Minimum noise temperature of a cryogenic field-effect amplifier

1. The circuit that is meant

The transistor is held at a fixed bias and driven by signals small enough for its response to be linear. The input lies between gate and source, the output between drain and source. The input branch is a resistance rt in series with the gate-source capacitance Cgs. The output branch is a conductance gds in parallel with a controlled source that carries the current gm V from drain to source. Here gm is the transconductance and V is the voltage across Cgs, counted positive on the gate side. All four parameters are positive and independent of frequency. The circuit has no gate-drain capacitance, no gate leakage and no impedance in the common source lead, so the output does not act back on the input.

The input is fed by a generator of electromotive force es and impedance Z = R + jX, with R > 0. Amplitudes are root-mean-square phasors with time dependence exp(jωt), where j² = −1 and ω = 2πf, and a star denotes the complex conjugate. The input impedance of the transistor is

Zin = rt − jXc, with Xc = 1/(ωCgs).

2. What the two temperatures mean

Noise is treated as a classical stationary random signal of zero mean. Its spectral density S is one-sided: the mean square of a quantity x in a narrow band Δf of positive frequencies is S(x) Δf. The Pospieszalski model has two noise sources, a voltage eg in series with rt and a current id in parallel with gds, directed like the controlled current. With k the Boltzmann constant, their densities are

S(eg) = 4k Tg rt, S(id) = 4k Td gds. (1)

These equations define the positive parameters Tg and Td. By Nyquist's theorem, a resistance in thermal equilibrium at a temperature T with hf ≪ kT, h being the Planck constant, has a density of this form with T as its temperature. Setting Tg equal to the temperature of the cryostat is therefore a further premise, namely that rt is in equilibrium with it. No equilibrium is assumed for the biased channel, and Td is a parameter that states the strength of the drain noise at the chosen bias.

The last premise is that eg and id are uncorrelated with each other and with the generator. Cross terms then vanish on averaging, and for complex coefficients α and β

S(α eg + β id) = |α|² S(eg) + |β|² S(id). (2)

3. How fT enters

Let I1 be the current into the gate and I2 the current into the drain, with the output short-circuited at the signal frequency. The current I1 charges Cgs, so V = I1/(jωCgs). The short circuit leaves no voltage across gds, so without noise I2 = gm V. Hence

I2/I1 = gm/(jωCgs) = −j/u, with u = f/fT and fT = gm/(2πCgs). (3)

The magnitude of the short-circuit current gain is fT/f, and fT is the frequency at which it equals one. The resistance rt is absent from (3), because the same current passes through rt and Cgs.

4. Bringing the drain noise to the input

The generator and the input branch form a single loop, in which es and eg are counted in the same sense. Kirchhoff's voltage law gives I1 = (es + eg)/(Z + Zin). The drain noise adds to the controlled current, so

I2 = −j(es + eg)/[u(Z + Zin)] + id.

Taking out the coefficient of es, and using (−j)(j) = 1, gives

I2 = −j[es + eg + ju(Z + Zin) id]/[u(Z + Zin)]. (4)

The bracket in the numerator shows that the transistor delivers the same output as a noiseless one whose generator carries the extra voltage eg + ju(Z + Zin) id. The drain noise has thus acquired a weight that depends on the generator impedance, although id itself does not depend on it.

5. The noise temperature

The noise temperature Tn is defined by equating the density of this extra voltage to 4k Tn R, the Nyquist density of the generator resistance at a temperature Tn. From (1) and (2),

4k Tn R = 4k Tg rt + u² |Z + Zin|² 4k Td gds.

Divide by 4kR and introduce b = u² gds Td, a temperature per unit resistance. Then

Tn = rt Tg/R + b[(R + rt)² + (X − Xc)²]/R. (5)

The short circuit used in the derivation does not restrict this result. Seen from the drain, the transistor is the current source (4) in parallel with gds. A load of admittance Y takes the fraction Y/(Y + gds) of that current, for the signal and the noise alike, and the factor cancels from their ratio. Noise generated in the load is not counted in Tn.

6. Why a large Td can go with a small Tn

The available power of the generator, the power it gives to a conjugately matched load, is |es|²/(4R). The available signal power at the output is |I2|²/(4gds), with I2 the part of (4) that is proportional to es. Their ratio is the available gain,

Ga = R/(u² gds |Z + Zin|²). (6)

Comparison with (5) gives

Tn = Tg rt/R + Td/Ga. (7)

The gate temperature is weighted by the ratio of two series resistances, and the drain temperature is divided by the gain.

Since |Z + Zin|² ≥ (R + rt)² ≥ 4R rt, with equality in both steps at Z = Zin*, the largest available gain is

Gmax = 1/(4u² rt gds) = (fmax/f)², with fmax = fT/[2√(rt gds)].

Raising R above rt lowers the first term of (7) and, through the loss of gain, raises the second. The minimum of Tn is the balance between these two changes.

7. The minimum, by completing a square

The minimum is taken over the generator impedance, at fixed frequency, bias and temperatures. Expanding (R + rt)² in (5) gives

Tn = bR + 2b rt + (rt Tg + b rt²)/R + b(X − Xc)²/R.

Define the positive resistance Ropt by

Ropt² = rt² + rt Tg/b. (8)

The third term is then b Ropt²/R. The identity R + Ropt²/R = 2Ropt + (R − Ropt)²/R combines it with the first, and

Tn = 2b(rt + Ropt) + b[(R − Ropt)² + (X − Xc)²]/R. (9)

For R > 0 the last term is non-negative, and it vanishes at the single point

Zopt = Ropt + jXc.

This point is therefore the global minimum. Its reactance is that of an inductance Xc/ω, which resonates with Cgs at the working frequency. The minimum value is Tmin = 2b(rt + Ropt). Inserting (8) and the definition of b gives

Tmin = 2u² rt gds Td + 2u √(rt gds Tg Td + u² rt² gds² Td²). (10)

No expansion in frequency has been made in reaching (10).

8. Which quantity has to be small

Under the root in (10), the ratio of the second term to the first is u² rt gds Td/Tg. Call it ε², so that

ε = (f/fT) √(rt gds Td/Tg) = f/fc, with fc = fT √(Tg/(rt gds Td)). (11)

Write s = √(1 + ε²). Since b = ε² Tg/rt, equations (8) and (10) become

Ropt = rt s/ε, Tmin = 2Tg ε(s + ε). (12)

For ε ≪ 1 the factor s + ε tends to one. What remains, 2Tg ε, is the low-frequency form of the minimum noise temperature, denoted Tlow:

Tmin ≈ Tlow = 2(f/fT) √(rt gds Tg Td), for f ≪ fT √(Tg/(rt gds Td)). (13)

In the same limit Ropt ≈ rt/ε = (fT/f) √(rt Tg/(gds Td)). The range of validity of (13) is set by the premises of comments 1 and 2 together with f ≪ fc. The condition f ≪ fT does not replace this last one, because fc lies below fT whenever rt gds Td exceeds Tg.

With the definition of fmax, the result can also be written Tlow = (f/fmax) √(Tg Td). It is the geometric mean of the two temperatures divided by √Gmax.

9. How much the short formula leaves out

By (12), Tmin/Tlow = s + ε. The number s exceeds 1, and it is less than 1 + ε²/2, because the square of the latter is 1 + ε² + ε⁴/4. Therefore

ε < Tmin/Tlow − 1 < ε + ε²/2. (14)

The short formula underestimates the minimum, and the relative correction is of first order in ε. The optimum resistance differs from its low-frequency form by the factor s, so its relative correction is of second order.

The relation can be inverted. Since (s + ε)(s − ε) = 1, the ratio q = Tmin/Tlow has the reciprocal s − ε, and subtraction gives ε = (q − 1/q)/2. The ratio q increases with ε. Hence Tmin exceeds Tlow by no more than a chosen fraction p as long as

f ≤ (fc/2)[1 + p − 1/(1 + p)]. (15)

10. Where the square root and the factor 2 come from

For ε ≪ 1, equation (12) gives Ropt ≫ rt. Near the optimum, with X = Xc, replacing R + rt by R in (5) leaves

Tn ≈ rt Tg/R + bR.

The product of the two terms is b rt Tg, whatever the value of R. Two positive terms of fixed product have their smallest sum when they are equal, and each is then the square root of the product. The sum 2√(b rt Tg) is Tlow. The factor 2 thus counts two equal contributions, one from the input resistance and one from the drain. Of the terms dropped, the constant 2b rt equals ε Tlow, which is the first-order correction in (14).

At any ε, the input resistance contributes rt Tg/Ropt = Tg ε/s at the optimum. Dividing by (12) gives its share of Tmin,

η = 1/[2s(s + ε)] = (1 − ε/s)/2. (16)

This share is less than one half and tends to one half as ε tends to zero.

11. Why the noise match is not the power match

The impedance of largest gain, Zin* = rt + jXc, has the same reactance as Zopt but a smaller resistance. Putting R = rt and X = Xc in (5) gives the noise temperature at the power match,

Tmatch = Tg + 4b rt = Tg(1 + 4ε²).

It exceeds Tg at every frequency, since with R = rt the noise of the input resistance counts with the weight one in (7). The noise match lowers this weight to rt/Ropt = ε/s by making R larger than rt. The two noise temperatures differ by Tmatch − Tmin = Tg(s − ε)².

The cost follows from (6). At Z = Zopt,

Ga/Gmax = 4Ropt rt/(Ropt + rt)² = 4εs/(s + ε)², (17)

which approaches 4ε for small ε. The power absorbed by the input branch is |I1|² rt, and its ratio to the available power of the generator is 4R rt/|Z + Zin|². Thus (17) is also the fraction of the available signal power that enters the transistor at the noise match.

12. How closely the optimum must be met

Allow Tn to exceed Tmin by at most ΔT, and put δ = ΔT/(2b). By (9) the condition is (R − Ropt)² + (X − Xc)² ≤ 2δR. Moving the term 2δR to the left and completing the square in R gives

(R − Ropt − δ)² + (X − Xc)² ≤ δ² + 2δRopt. (18)

The allowed impedances fill a disc with centre Ropt + δ + jXc and radius √(δ² + 2δRopt). On the line X = Xc, the resistances at its two edges have the product (Ropt + δ)² − δ² − 2δRopt = Ropt². A resistance too large by a given factor therefore adds as much noise as one too small by the same factor.

13. Uncorrelated inside, correlated at the input

The extra voltage in (4) can be written va + Z ia, where

va = eg + ju Zin id, ia = ju id.

These are a noise voltage and a noise current at the input that do not depend on the generator. By (1) and (2), their densities are S(va) = 4k(rt Tg + b|Zin|²) and S(ia) = 4kb. Both contain id, so they are correlated: the mean of va ia* per unit bandwidth is 4kb Zin. Consequently

S(va + Z ia) = S(va) + |Z|² S(ia) + 8kb(R rt − X Xc).

Division by 4kR returns (5). The last term is the one that is linear in X, and it moves the optimum from X = 0 to X = Xc. The premise of zero correlation belongs to eg and id and cannot be transferred to va and ia.

14. What cooling the input does

Hold the circuit parameters, the frequency and Td fixed, and define the temperature θ = b rt = u² rt gds Td, which does not contain Tg. Then ε² = θ/Tg, and (10) reads

Tmin = 2θ + 2√(θ² + θ Tg). (19)

The condition for (13) becomes √Tg ≫ √θ, so lowering Tg moves the amplifier towards the edge of that range. As the parameter Tg tends to zero, Tlow tends to zero, whereas (19) tends to 4θ = Td/Gmax. In that limit Ropt tends to rt, and the noise match merges with the power match.

Differentiating (19) gives ∂Tmin/∂Tg = θ/√(θ² + θ Tg) = ε/s. Multiplication by Tg/Tmin reproduces (16), so ∂ln Tmin/∂ln Tg = η. Scaling Tg and Td by a common factor scales (19) by that factor, and Euler's theorem on homogeneous functions then gives ∂ln Tmin/∂ln Td = 1 − η. A small fractional reduction of Td therefore lowers Tmin more than the same fractional reduction of Tg.

15. Resistances in series and transistors in parallel

Suppose the input branch contains two resistances r1 and r2 in series, with uncorrelated noise at temperatures T1 and T2. The resistances add, and so do their voltage densities. All the results hold with

rt = r1 + r2, Tg = (r1 T1 + r2 T2)/(r1 + r2).

The input then enters (13) through the sum r1 T1 + r2 T2. The series resistance of a tuning inductor can be included in this way, by counting it as part of the amplifier.

Suppose instead that n identical transistors with mutually uncorrelated noise are connected in parallel. Then gm, Cgs and gds are multiplied by n, and rt is divided by n. The drain noise currents add, giving n times the density. The equivalent input noise voltage is the mean of the n separate voltages, with 1/n times the density. Equation (1) thus holds with unchanged Tg and Td. Since fT and the product rt gds are also unchanged, ε and Tmin stay the same, while Zopt is divided by n.

16. Numerical illustration

Take an InP high-electron-mobility transistor at f = 6 GHz in a cryostat at T = 4 K. Represent it by the circuit of comment 1 with the assumed values gm = 100 mS, Cgs = 150 fF, rt = 2 Ω and gds = 10 mS, and with an assumed drain temperature Td = 400 K. The input resistance is assumed to be in equilibrium with the cryostat. The results below belong to this model transistor.

The ratio hf/(kT) is 0.0720, small compared with one, so Nyquist's theorem is applied with Tg = T. Equations (3) and (11) give

fT = 106 GHz, fc = 75.0 GHz, ε = 0.0800.

The low-frequency formula (13) and the full expression (10) give

Tlow = 0.640 K, Tmin = 0.693 K.

The second exceeds the first by 8.3 %, within the bounds (14). By (15), the excess stays below 10 % up to 7.16 GHz. The input resistance supplies 46 % of Tmin and the drain supplies the rest. The limit 4θ of comment 14 is 0.102 K.

The optimum generator has Ropt = 25.1 Ω and Xc = 177 Ω, the reactance of an inductance of 4.69 nH. With this reactance, (18) keeps Tn within 0.1 K of the minimum for resistances from 14.5 Ω to 43.5 Ω.

At the power match the available gain is 35.9 dB and the noise temperature is 4.10 K, above the temperature of the cryostat. At the noise match the gain is 30.3 dB. Giving up 5.6 dB of gain thus lowers the noise temperature of the model amplifier by a factor of 5.9, to its minimum of 0.693 K.

Why does giving up gain lower the noise? The plot shows Tn and its two terms in (7) against R for the model transistor, with X = Xc, f = 6 GHz, Tg = 4 K and Td = 400 K. At the power match, R = 2 Ω, the drain term is smallest but the input resistance dominates; as R grows, the input term falls and the drain term rises, and their sum reaches its minimum at Ropt = 25.1 Ω, where the two are nearly equal.

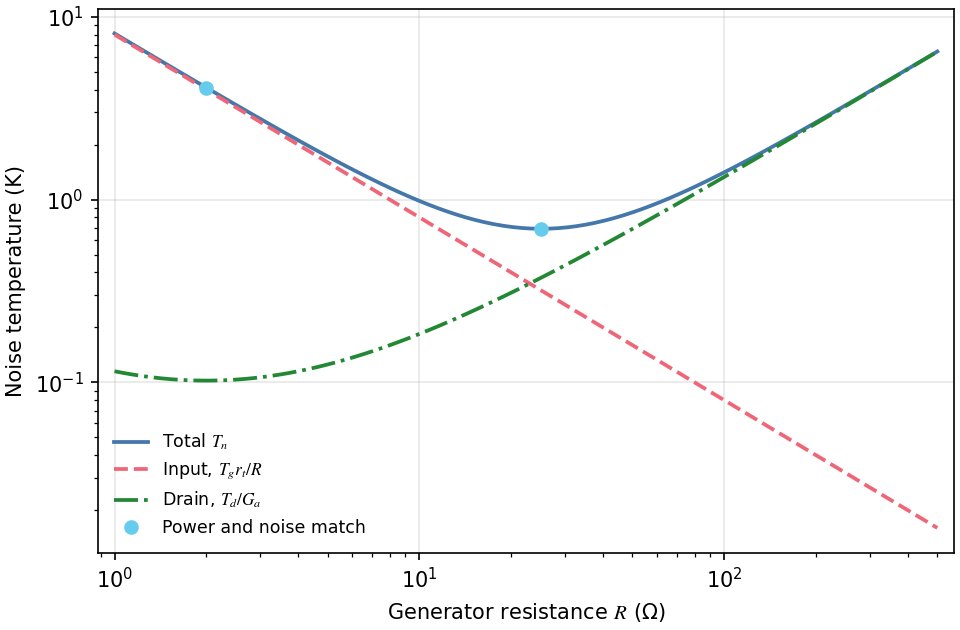

